\section*{Kinetic temperature of a small periodic cell: sign and size of its response}

\subsection*{The question}

A model of molten silicon consists of $N=32$ classical atoms of mass $m=28.085$~amu in a cubic periodic cell of edge $L$. The total momentum is held at zero, no interatomic distance is constrained, and a thermostat maintains the canonical distribution at $T_0=2000$~K. The thermometer of the simulation is the kinetic energy multiplied by a fixed factor.

How do the mean and the standard deviation of its reading respond when we raise the temperature, make the atoms heavier, enlarge the cell, constrain distances, release the total momentum, let the cell drift, or switch the thermostat off? Each change starts from the reference cell just described.

The Hamiltonian $H$ is the kinetic energy plus a potential energy $U$ that depends on the separations of the atoms, has the periodicity of the cell and gives a finite partition function. Angle brackets denote equilibrium averages, $k$ is Boltzmann's constant, and the sampling is taken to be free of time-step error.

\subsection*{Generalised equipartition}

Let $x_i$ stand for any coordinate or momentum. The canonical density is $e^{-H/kT}/Z$, where $Z$ is the integral of $e^{-H/kT}$ over phase space. For differentiable $H$,
\begin{equation}
\frac{\partial H}{\partial x_j}\,e^{-H/kT}=-kT\,\frac{\partial}{\partial x_j}e^{-H/kT}.
\end{equation}
Multiply by $x_i/Z$ and integrate by parts in $x_j$ between its limits $a$ and $b$. With $d\Gamma'$ the volume element of the remaining variables,
\begin{equation}
\left\langle x_i\frac{\partial H}{\partial x_j}\right\rangle
=kT\,\delta_{ij}-\frac{kT}{Z}\int\Big[x_i\,e^{-H/kT}\Big]_{x_j=a}^{x_j=b}\,d\Gamma' .
\label{eq:parts}
\end{equation}
When the boundary term vanishes, this is the generalised equipartition theorem,
\begin{equation}
\left\langle x_i\frac{\partial H}{\partial x_j}\right\rangle=kT\,\delta_{ij}.
\label{eq:equi}
\end{equation}

For a momentum $x_j$ the limits are infinite and the density decays as a Gaussian, so the boundary term vanishes. For a Cartesian position $0\le x\le L$ and $i=j$, the subtracted term is $kTL\rho(L)$, where $\rho$ is the probability density of that coordinate. Averaging over all translations of the configuration gives $\rho=1/L$, so the two terms of Eq.~\eqref{eq:parts} cancel and $\langle x\,\partial U/\partial x\rangle=0$. We therefore build the thermometer from momenta.

\subsection*{Counting the momenta}

Let $M$ be the total mass and $V$ the speed of the centre of mass. The kinetic energy in the frame of the cell splits as
\begin{equation}
K_{\mathrm{cell}}=K+\tfrac12MV^2,
\label{eq:split}
\end{equation}
where $K$ belongs to the motion relative to the centre of mass. Fixing the total momentum removes three of the $3N$ momenta. Each of $N_c$ independent holonomic constraints on the separations, such as a fixed distance, removes one more coordinate and its momentum. The number of free internal momenta is
\begin{equation}
f=3N-N_c-3.
\label{eq:count}
\end{equation}

In internal coordinates $q$ with conjugate momenta $p$, the kinetic energy is $K=\tfrac12p^{\mathsf T}A(q)\,p$, with $A$ a positive definite $f\times f$ matrix. Hence $K=\tfrac12\sum_i p_i\,\partial H/\partial p_i$, and summing Eq.~\eqref{eq:equi} over the $f$ momenta gives
\begin{equation}
T=\frac{2\langle K\rangle}{fk}.
\label{eq:temp}
\end{equation}
We define the instantaneous kinetic temperature as $T_{\mathrm{inst}}=\frac{2}{fk}\,K$, so that its mean is $T$.

To find its scatter, substitute $u=A^{1/2}p$, which turns $K$ into $|u|^2/2$. The Jacobian depends on $q$ and not on $u$, so the $f$ components of $u$ are independent Gaussian variables of variance $kT$, whatever the configuration. A spherical shell in $u$ space has a volume proportional to $K^{f/2-1}dK$, which gives the probability density
\begin{equation}
w(K)=\frac{K^{f/2-1}\,e^{-K/kT}}{\Gamma(f/2)\,(kT)^{f/2}}.
\label{eq:gamma}
\end{equation}
Its moments are $\langle K\rangle=fkT/2$ and $\langle K^2\rangle=f(f+2)(kT)^2/4$. Thus $\mathrm{var}(K)=f(kT)^2/2$, and
\begin{equation}
\frac{\mathrm{var}(T_{\mathrm{inst}})}{T^2}=\frac{2}{f}.
\label{eq:var}
\end{equation}

\subsection*{The reading and its reference values}

The thermometer reading is $\Theta=\frac{2}{f_dk}\,K_{\mathrm{cell}}$. The divisor $f_d$ is a setting chosen by the user, whereas $f$ is a property of the dynamics. For fixed $V$, Eqs.~\eqref{eq:split}, \eqref{eq:temp} and \eqref{eq:var} give the mean and the standard deviation of the reading:
\begin{equation}
\langle\Theta\rangle=\frac{f}{f_d}\,T+\frac{MV^2}{f_dk},
\qquad
\sigma=\frac{\sqrt{2f}}{f_d}\,T.
\label{eq:read}
\end{equation}
We call $\sigma/\langle\Theta\rangle$ the relative width.

Unless stated otherwise, the thermostat fixes the true temperature $T$. A \emph{regulated} thermostat instead keeps the distribution canonical but adjusts $T$ until the mean reading equals the set point $T_0$. By Eq.~\eqref{eq:read} it settles at
\begin{equation}
T_{\mathrm{reg}}=\frac{f_dT_0-MV^2/k}{f}.
\label{eq:reg}
\end{equation}

The reference cell has $f=f_d=93$ and $V=0$. Its mean kinetic energy is 8.01~eV, its mean reading is 2000~K, and $\sigma=293.3$~K. The relative width is 14.7\,\%.

\subsection*{Change 1: a higher temperature}

The thermostat is raised to 2200~K.

\paragraph{Prediction.} The density in Eq.~\eqref{eq:gamma} has $kT$ as its single energy scale. Raising $T$ stretches the distribution without changing its shape, so the mean and the standard deviation should rise by the same factor.

\paragraph{Calculation.} Both rise by 10.0\,\%. The mean reading becomes 2200~K and $\sigma$ becomes 322.6~K. The relative width stays at 14.7\,\%, so heating or cooling cannot reduce it.

\subsection*{Change 2: heavier atoms}

Every atom is given the mass of germanium, 72.63~amu, with $U$ unchanged.

\paragraph{Prediction.} The masses sit in the matrix $A$, which the substitution $u=A^{1/2}p$ removed from the distribution of $K$. The reading should not respond, and the heavier atoms must carry the same kinetic energy at lower speed.

\paragraph{Calculation.} For equal masses, $\langle K\rangle=Nm\,v_{\mathrm{rms}}^2/2$ and Eq.~\eqref{eq:temp} give the root-mean-square speed
\begin{equation}
v_{\mathrm{rms}}=\sqrt{\frac{fkT}{Nm}}.
\end{equation}
It falls from 1312~m/s to 816~m/s, a drop of 37.8\,\%. With $V=0$, Eq.~\eqref{eq:read} contains no mass, so $\langle\Theta\rangle$ and $\sigma$ keep their reference values.

\subsection*{Change 3: a larger cell}

The edge is doubled at constant density, giving 256 atoms, and the divisor is updated to the new $f$.

\paragraph{Prediction.} The reading is an average of $f$ independent terms, so its mean should stay and its scatter should fall as $f^{-1/2}$. The number of atoms grows eightfold while the number of removed momenta stays at three. Hence $f$ grows more than eightfold, and $\sigma$ should fall by a factor larger than $\sqrt8=2.83$.

\paragraph{Calculation.} Now $f=765$ and $\sigma=102.3$~K, smaller by a factor of 2.87. The mean of $n$ statistically independent readings has the standard error $\sigma/\sqrt n$. To bring this error below 10~K takes 861 independent readings in the reference cell and 105 in the larger one.

\subsection*{Change 4: constrained distances}

The atoms are grouped into 16 pairs that share no atom, and the distance within each pair is fixed. The divisor is left at $f_d=93$.

\paragraph{Prediction.} Each constraint removes one momentum, and with it $kT/2$ of mean kinetic energy. With the old divisor the reading should be too low. The sum $K$ has fewer fluctuating terms, so its standard deviation should fall while its relative width rises. A regulated thermostat should answer the low reading by overheating the cell.

\paragraph{Calculation.} Equation~\eqref{eq:count} gives $f=77$. The mean reading falls by the fraction $N_c/f_d$, or 17.2\,\%, to 1655.9~K, although the true temperature is still 2000~K. The standard deviation falls to 266.9~K and the relative width rises to 16.1\,\%. By Eq.~\eqref{eq:reg}, a regulated thermostat drives the cell to 2415.6~K, which is 415.6~K above the mean reading it reports.

Setting $f_d=f$ restores the correct mean, with $\sigma=322.3$~K. The count itself can be checked from the readings, because for canonical sampling at $V=0$ the divisor cancels from the ratio
\begin{equation}
\frac{2\langle\Theta\rangle^2}{\sigma^2}=f.
\label{eq:check}
\end{equation}

\subsection*{Change 5: total momentum released}

The thermostat is replaced by one that exchanges momentum with each atom separately, so that all $3N$ momenta are canonically distributed. The divisor stays at $3N-3$.

\paragraph{Prediction.} The centre of mass becomes a thermal particle with mean kinetic energy $3kT/2$. This adds three independent fluctuating terms to $K_{\mathrm{cell}}$. The mean and the standard deviation should rise, and the relative width should fall. Three terms are a smaller share of a larger cell, so the shift should shrink with $N$.

\paragraph{Calculation.} The derivation of Eq.~\eqref{eq:gamma} now applies to $K_{\mathrm{cell}}$ with $f=3N=96$. We use this count in Eq.~\eqref{eq:read} and drop the separate term in $V$, which it already includes:
\begin{equation}
\langle\Theta\rangle-T=\left(\frac{3N}{3N-3}-1\right)T=\frac{T}{N-1}.
\label{eq:release}
\end{equation}
The reading is too high by 64.5~K, with $\sigma=298.0$~K and a relative width of 14.4\,\%. A regulated thermostat cools the cell to 1937.5~K. With 256 atoms the shift in Eq.~\eqref{eq:release} is 7.8~K.

\subsection*{Change 6: a drifting cell}

The total momentum is fixed at a nonzero value, with $V=200$~m/s, and the thermostat acts on the internal motion.

\paragraph{Prediction.} A common velocity changes no separation, so the internal motion is unaffected. The thermometer nevertheless counts the constant centre-of-mass energy in Eq.~\eqref{eq:split} as heat. The mean reading should rise in proportion to $V^2$, whatever the direction of drift, and $\sigma$ should stay the same.

\paragraph{Calculation.} With $M=Nm$ and $f=f_d=3N-3$, Eq.~\eqref{eq:read} gives
\begin{equation}
\langle\Theta\rangle-T=\frac{N}{N-1}\,\frac{mV^2}{3k}.
\label{eq:drift}
\end{equation}
The reading is too high by 46.5~K, and a regulated thermostat lowers the true temperature to 1953.5~K. Enlarging the cell at fixed $V$ does not remove this shift, which tends to $mV^2/(3k)=45.0$~K. Subtracting the centre-of-mass velocity before forming the kinetic energy removes it at every $N$.

\subsection*{Change 7: thermostat off}

The cell now has a fixed energy $E=K+U$ and zero total momentum, and is taken to sample the microcanonical distribution.

\paragraph{Prediction.} The canonical premise of Eq.~\eqref{eq:var} no longer holds. Any gain in $K$ must come out of $U$, which is a finite reservoir. For the model below, in which this reservoir has a constant positive heat capacity, $\sigma$ should fall at the same mean reading, and it should fall further the smaller that heat capacity is.

\paragraph{Calculation.} The sign and size of the effect require a model of $U$. Measure $U$ from its minimum, and assume that the volume of configuration space between $U$ and $U+dU$ is proportional to $U^{g/2-1}dU$. This has the form of the momentum shell above, so the canonical mean is $\langle U\rangle=gkT/2$ and the configurational heat capacity is $gk/2$. We take the assumed value $g=93$, which corresponds to one harmonic mode per internal coordinate. The numbers that follow belong to this model.

At fixed $E$, the density of $K$ is proportional to the product of the two shell volumes,
\begin{equation}
w_E(K)\propto K^{f/2-1}(E-K)^{g/2-1},\qquad 0<K<E.
\end{equation}
This is a beta distribution, with moments
\begin{equation}
\langle K\rangle=\frac{fE}{f+g},\qquad
\langle K^2\rangle=\frac{f(f+2)\,E^2}{(f+g)(f+g+2)}.
\end{equation}
Choose $E=(f+g)kT_0/2$, the canonical mean energy of the reference cell. The mean reading then stays at $T_0$, and
\begin{equation}
\frac{\sigma^2}{T_0^2}=\frac{2}{f}\,\frac{g}{f+g+2}.
\label{eq:micro}
\end{equation}
The last factor is below one, decreases as $g$ decreases, and tends to one as $g\to\infty$, where Eq.~\eqref{eq:var} is recovered.

For the assumed $g$, the standard deviation falls by 29.7\,\% to 206.3~K. The ratio on the left of Eq.~\eqref{eq:check} now equals 188, although $f$ is still 93. A correct mean reading therefore does not establish that the sampling is canonical.

Rewriting the canonical density of Eq.~\eqref{eq:gamma} and the fixed-energy density $w_E$ in terms of $\Theta$ gives the distributions of the reading plotted here, for a cell at rest with the divisor $f_d=93$ (765 in the larger cell). Heating to 2200 K stretches the reference curve towards higher readings, whereas 16 constraints move it below $T_0=2000$ K although the true temperature is unchanged. Enlarging the cell to 256 atoms and switching the thermostat off, with the assumed $g=93$, both narrow the distribution and leave its mean at $T_0$.

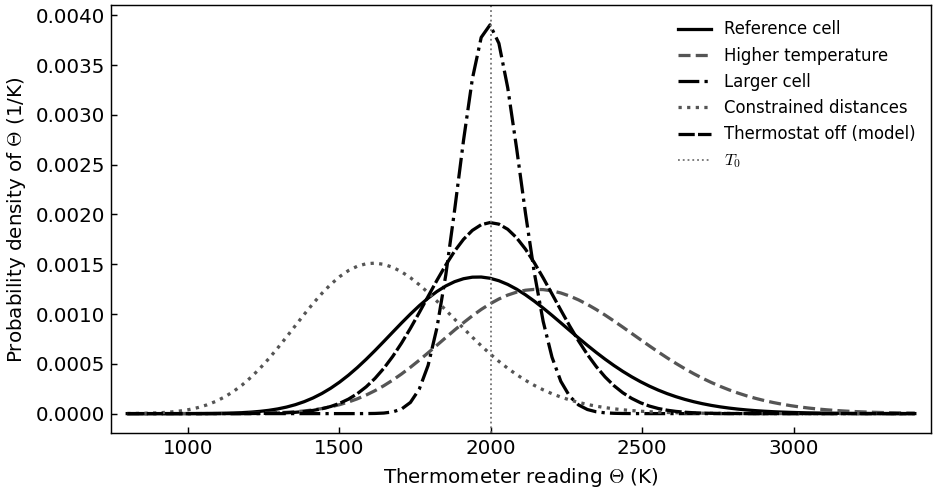

\subsection*{The responses side by side}

The table collects the readings. The true temperature is $T_0$ except in change 1, where it is raised, and in change 7, where the energy is fixed instead. The divisor is 93 except in change 3.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $\langle\Theta\rangle$ (K) & $\sigma$ (K) & $\sigma/\langle\Theta\rangle$ (\%) \\
\hline
Reference cell & 2000.0 & 293.3 & 14.7 \\
1. Higher temperature & 2200.0 & 322.6 & 14.7 \\
2. Heavier atoms & 2000.0 & 293.3 & 14.7 \\
3. Larger cell & 2000.0 & 102.3 & 5.1 \\
4. Constrained distances & 1655.9 & 266.9 & 16.1 \\
5. Momentum released & 2064.5 & 298.0 & 14.4 \\
6. Drifting cell & 2046.5 & 293.3 & 14.3 \\
7. Thermostat off (model) & 2000.0 & 206.3 & 10.3 \\
\hline
\end{tabular}
\end{center}